# Diffusion tensor of hexagonal and tetragonal crystals from jump vectors

In a crystal with one distinguished axis, a vacancy can diffuse at one rate along that axis and at another rate across it. The two diffusion coefficients follow from a list of jump vectors and the rate of each jump. This tutorial derives them for hexagonal close-packed (hcp) and face-centred tetragonal crystals, finds the flux through a film whose crystal axis is tilted, and applies the result to a model of an α-Ti contact layer.

## 1. Premises and conventions

Cartesian axes are chosen with $z$ along the crystal's $c$ axis. Indices $i,j$ stand for $x,y,z$. The premises are:

1. **Independent vacancies.** The vacancies are so dilute that each moves as if it were alone. The crystal is uniform, and no field or stress gradient biases the jumps.
2. **Rates per jump vector.** From its present site a vacancy makes the jump $\mathbf r_k$ with probability $w_k\,dt$ in a short time $dt$. Thus $w_k$ belongs to one particular neighbour, not to a whole group of neighbours.
3. **No memory.** The rates depend on the present site, and not on earlier jumps.
4. **Balanced jumps.** From every site, $\sum_k w_k\mathbf r_k=0$, and the sums $\sum_k w_k r_{ki}r_{kj}$ have the same values on every site. Both properties are verified below for each structure.
5. **Fick's law.** On lengths much larger than a jump, the vacancy concentration $C$ and flux $\mathbf J$ obey

$$J_i=-\sum_j D_{ij}\,\frac{\partial C}{\partial x_j},$$

with a constant, symmetric tensor $D_{ij}$.

Premise 3 ties the result to the vacancy. A tagged atom that has just changed places with a vacancy has that vacancy on the site it left, so its next jump depends on its last one. The tensor derived here is therefore the diffusion tensor of the vacancy, not that of a tagged atom.

## 2. From jumps to the diffusion tensor

The plan is to compute the growth of the mean-square displacement twice, once from the jumps and once from Fick's law, and to equate the results.

**Jump side.** Let $\mathbf X(t)$ be the displacement of a vacancy since $t=0$. During $dt$ it changes to $\mathbf X+\mathbf r_k$ with probability $w_k\,dt$. Two jumps in the same interval have a probability of order $dt^2$ and drop out as $dt\to0$. For a given present site and a given $\mathbf X$, the mean rate of change of $X_iX_j$ is

$$\sum_k w_k\left[(X_i+r_{ki})(X_j+r_{kj})-X_iX_j\right]
= X_i\sum_k w_k r_{kj}+X_j\sum_k w_k r_{ki}+\sum_k w_k r_{ki}r_{kj}.$$

The first two sums on the right vanish by premise 4. The last sum is the same on every site, so averaging over all histories leaves it unchanged:

$$\frac{d}{dt}\langle X_iX_j\rangle=\sum_k w_k r_{ki}r_{kj}. \tag{1}$$

**Fick side.** Conservation of vacancies, $\partial C/\partial t=-\nabla\cdot\mathbf J$, turns Fick's law into

$$\frac{\partial C}{\partial t}=\sum_{m,n}D_{mn}\frac{\partial^2C}{\partial x_m\partial x_n}.$$

Let $C$ start as a point source at the origin, normalised to one vacancy. Multiply the equation by $x_ix_j$ and integrate over all space. Two integrations by parts move the derivatives onto $x_ix_j$; the boundary terms vanish because $C$ decays rapidly at large distance. Since

$$\frac{\partial^2(x_ix_j)}{\partial x_m\partial x_n}=\delta_{im}\delta_{jn}+\delta_{in}\delta_{jm},$$

the result is

$$\frac{d}{dt}\langle X_iX_j\rangle=D_{ij}+D_{ji}=2D_{ij}. \tag{2}$$

**Result.** Equating (1) and (2) gives

$$\boxed{D_{ij}=\frac12\sum_k w_k\,r_{ki}\,r_{kj}} \tag{3}$$

The sum runs over all jump vectors that leave one site.

## 3. Hexagonal close-packed crystal

Let $a$ be the nearest-neighbour distance within a basal plane and $c$ the height of the hexagonal cell, which spans two layer spacings. Place the vacancy at the origin, with $x$ along a close-packed row. It has two groups of jumps.

| Group | Jump vectors | Number | Rate of each |
|---|---|---|---|
| A, in the basal plane | $(\pm a,0,0)$, $(\pm\frac a2,\pm\frac{\sqrt3a}{2},0)$ | 6 | $w_A$ |
| B, to adjacent layers | $(\pm\frac a2,\frac{a}{2\sqrt3},\pm\frac c2)$, $(0,-\frac{a}{\sqrt3},\pm\frac c2)$ | 6 | $w_B$ |

All sign combinations are included. The horizontal parts of the B jumps point to centres of triangles of the basal layer, at distance $a/\sqrt3$ from the vacancy.

One rate per group is enough because of the symmetry of the site. The threefold rotation about $c$, the mirror $x\to-x$ and the mirror $z\to-z$ carry any A jump into any other A jump, and any B jump into any other B jump.

The A vectors cancel in opposite pairs. The B vectors also sum to zero: the $x$ and $z$ parts cancel by sign, and the $y$ parts give $4a/(2\sqrt3)-2a/\sqrt3=0$.

A site in the next layer has the same A vectors, while its B vectors are the negatives of those in the table. Inversion about the midpoint between two such sites exchanges them, so the rates are equal too. Reversing a vector leaves every product $r_ir_j$ unchanged. Premise 4 therefore holds on both kinds of site.

The sums of squares for group A are

$$\sum_A x^2=2a^2+4\frac{a^2}{4}=3a^2,\qquad
\sum_A y^2=4\frac{3a^2}{4}=3a^2,\qquad \sum_A z^2=0.$$

For group B they are

$$\sum_B x^2=4\frac{a^2}{4}=a^2,\qquad
\sum_B y^2=4\frac{a^2}{12}+2\frac{a^2}{3}=a^2,\qquad
\sum_B z^2=6\frac{c^2}{4}=\frac{3c^2}{2}.$$

The mixed sums vanish. Those of $xy$ and $xz$ cancel between $x$ and $-x$, and that of $yz$ cancels between $z$ and $-z$. Equation (3) then gives a diagonal tensor with $D_{xx}=D_{yy}=D_a$ and $D_{zz}=D_c$:

$$\boxed{D_a=\frac{a^2}{2}(3w_A+w_B),\qquad D_c=\frac{3c^2}{4}w_B} \tag{4}$$

If the data are total rates per group, $\Gamma_A=6w_A$ and $\Gamma_B=6w_B$, the same result reads $D_a=a^2(3\Gamma_A+\Gamma_B)/12$ and $D_c=c^2\Gamma_B/8$.

**When is diffusion isotropic?** With $\gamma=c/a$, equation (4) gives

$$\frac{D_c}{D_a}=\frac{3\gamma^2w_B}{2(3w_A+w_B)}.$$

This ratio equals one when

$$\frac{w_A}{w_B}=\frac{\gamma^2}{2}-\frac13. \tag{5}$$

For $\gamma=\sqrt{8/3}$ the right side is 1. At this axial ratio the B jump length $\sqrt{a^2/3+c^2/4}$ equals $a$, so twelve jumps of equal length and equal rate diffuse isotropically.

## 4. Check: decay of a concentration wave

The two kinds of hcp site can be followed explicitly. Let $p_1$ and $p_2$ be the probabilities that a site of the first or second kind holds the vacancy. Each changes by arrivals minus departures. Try waves

$$p_s(\mathbf R,t)=u_s\,e^{i\mathbf q\cdot\mathbf R-\lambda t},\qquad s=1,2,$$

with wave vector $\mathbf q$ and decay rate $\lambda$. Let $\boldsymbol\rho$ run over the B vectors of the table, and define

$$A=w_A\sum_A(1-\cos\mathbf q\cdot\mathbf r),\qquad S=\sum_B e^{i\mathbf q\cdot\boldsymbol\rho}.$$

Inserting the waves in the balance of arrivals and departures gives

$$\lambda u_1=(A+6w_B)u_1-w_BS\,u_2,\qquad
\lambda u_2=(A+6w_B)u_2-w_BS^*u_1.$$

The two decay rates are the eigenvalues

$$\lambda_\mp=A+6w_B\mp w_B|S|.$$

As $q\to0$, $\lambda_+$ tends to $12w_B$. It describes how an imbalance between the two kinds of site disappears. The other rate, $\lambda_-$, tends to zero and describes diffusion over long distances.

To expand $\lambda_-$ for small $q$, use $\sum_B\boldsymbol\rho=0$. The term of $S$ linear in $q$ vanishes, and the cubic term is imaginary, so it does not alter $|S|$ below order $q^6$. Hence

$$|S|=6-\frac12\sum_B(\mathbf q\cdot\boldsymbol\rho)^2+O(q^4),$$

$$\lambda_-=\frac{w_A}{2}\sum_A(\mathbf q\cdot\mathbf r)^2+\frac{w_B}{2}\sum_B(\mathbf q\cdot\boldsymbol\rho)^2+O(q^4)
=\sum_{i,j}q_iD_{ij}q_j+O(q^4),$$

with $D_{ij}$ from (3). Fick's law gives a wave the decay rate $\sum_{i,j} q_iD_{ij}q_j$. The two descriptions agree to leading order in $q$, with both kinds of site included.

## 5. Face-centred tetragonal crystal

Now let $a$ and $c$ be the edges of the face-centred cell, with $c$ along the fourfold axis. The jumps to the twelve face-centre neighbours again form two groups.

| Group | Jump vectors | Number | Rate of each |
|---|---|---|---|
| A, in-plane | $(\pm\frac a2,\pm\frac a2,0)$ | 4 | $w_A$ |
| B, oblique | $(\pm\frac a2,0,\pm\frac c2)$, $(0,\pm\frac a2,\pm\frac c2)$ | 8 | $w_B$ |

The fourfold rotation about $c$ and the mirror $z\to-z$ connect all jumps within a group. All sites are equivalent by translation, and every vector has its opposite in the same group, so premise 4 holds.

All four A vectors have $x^2=a^2/4$. Of the B vectors, four have $x^2=a^2/4$ and four have $x=0$. All eight B vectors have $z^2=c^2/4$. Therefore

$$\sum_A x^2=a^2,\qquad \sum_B x^2=a^2,\qquad \sum_B z^2=2c^2.$$

The sums of $y^2$ equal those of $x^2$, and the mixed sums cancel by sign. Equation (3) gives

$$\boxed{D_a=\frac{a^2}{2}(w_A+w_B),\qquad D_c=c^2w_B} \tag{6}$$

For $c=a$ and $w_A=w_B=w$ both coefficients become $a^2w$, as the cubic symmetry of that case requires.

## 6. Gradient tilted from the $c$ axis

In both structures the tensor is diagonal with entries $D_a,D_a,D_c$. Because the two in-plane entries are equal, the $x$ and $y$ axes may be turned about $c$ without changing the tensor. Choose them so that the gradient lies in the $xz$ plane, at angle $\theta$ to $c$:

$$\nabla C=G\,\mathbf n,\qquad \mathbf n=(\sin\theta,0,\cos\theta).$$

Fick's law gives the flux

$$\mathbf J=-G\,(D_a\sin\theta,\;0,\;D_c\cos\theta).$$

Its component along the gradient is $\mathbf n\cdot\mathbf J=-D(\theta)\,G$, with

$$\boxed{D(\theta)=D_c\cos^2\theta+D_a\sin^2\theta} \tag{7}$$

There is also a component at right angles to the gradient. Along $\mathbf t=(\cos\theta,0,-\sin\theta)$,

$$\mathbf t\cdot\mathbf J=-D_tG,\qquad D_t=(D_a-D_c)\sin\theta\cos\theta. \tag{8}$$

The flow line is thus turned from the gradient line by an angle $\psi$, where

$$\tan\psi=\frac{D_t}{D(\theta)}. \tag{9}$$

A positive $\psi$ turns the flow line away from $c$ and towards the basal plane. The deflection vanishes for $\theta=0$, for $\theta=90^\circ$ and for $D_a=D_c$.

**Film geometry.** Take a laterally uniform film of thickness $L$ with normal $\mathbf n$, and let $s$ be the depth along $\mathbf n$. The concentration depends on $s$ alone, so conservation reads

$$\frac{\partial C}{\partial t}=D(\theta)\frac{\partial^2C}{\partial s^2}.$$

In the steady state $C$ is linear in $s$. If the faces are held at $C(0)=C_0$ and $C(L)=0$, then $G=-C_0/L$, and the fluxes through and along the film are

$$J_n=\frac{D(\theta)\,C_0}{L},\qquad J_t=\frac{D_t\,C_0}{L}. \tag{10}$$

These expressions assume that vacancies are neither created nor absorbed inside the film and that the jump rates are uniform up to its faces.

## 7. Illustration: vacancies in a tilted α-Ti contact layer

Model the layer as a single hcp crystal with the given axial ratio $c/a=$ 1.587. The remaining inputs are assumed model parameters:

- basal lattice parameter $a=$ 0.3 nm
- jump rates $w_A=$ 2 × 10⁶ s⁻¹ and $w_B=$ 10⁶ s⁻¹, each per jump vector
- angle between the $c$ axis and the film normal $\theta=$ 30°
- film thickness $L=$ 20 nm
- vacancy concentration at the source face $C_0=$ 10¹⁷ cm⁻³, and zero at the other face

**Step 1: principal coefficients.** The cell height is $c=$ 0.476 nm. Equation (4) gives

- $D_a=$ 3.15 × 10⁻⁹ cm²/s
- $D_c=$ 1.70 × 10⁻⁹ cm²/s

Their ratio is $D_c/D_a=$ 0.540. By equation (5), isotropic diffusion at this axial ratio would need $w_A/w_B=$ 0.926. The assumed rate ratio is 2.00, which is larger, so diffusion within the basal plane is faster than diffusion along $c$.

**Step 2: coefficient along the film normal.** Equation (7) gives $D(\theta)=$ 2.06 × 10⁻⁹ cm²/s. This is 1.21 times the value for a film whose $c$ axis is normal to its surface.

**Step 3: flux.** Equation (10) gives a flux through the film of $J_n=$ 1.03 × 10¹⁴ cm⁻² s⁻¹ and a lateral flux of $J_t=$ 3.14 × 10¹³ cm⁻² s⁻¹. By equation (9), the flow line is turned by $\psi=$ 16.9° from the film normal, away from the $c$ axis.

The flux through the film, $J_n$, exceeds the flux along it, $J_t$, at every tilt $\theta$ of the $c$ axis, as plotted here for $w_A=$ 2 × 10⁶ s⁻¹, $w_B=$ 10⁶ s⁻¹, $L=$ 20 nm and $C_0=$ 10¹⁷ cm⁻³, with the lattice parameters also held fixed. While $J_n$ rises steadily as the $c$ axis turns from the film normal into the film plane, $J_t$ vanishes at both ends and is largest halfway between them.

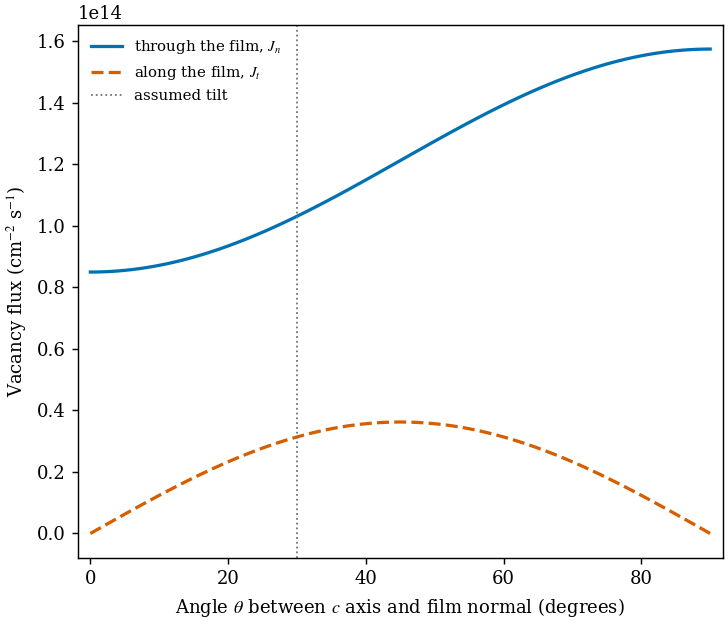

In this model, tilting the $c$ axis away from the film normal raises the vacancy flux through the film and adds a flux along it, although the concentration varies with depth alone.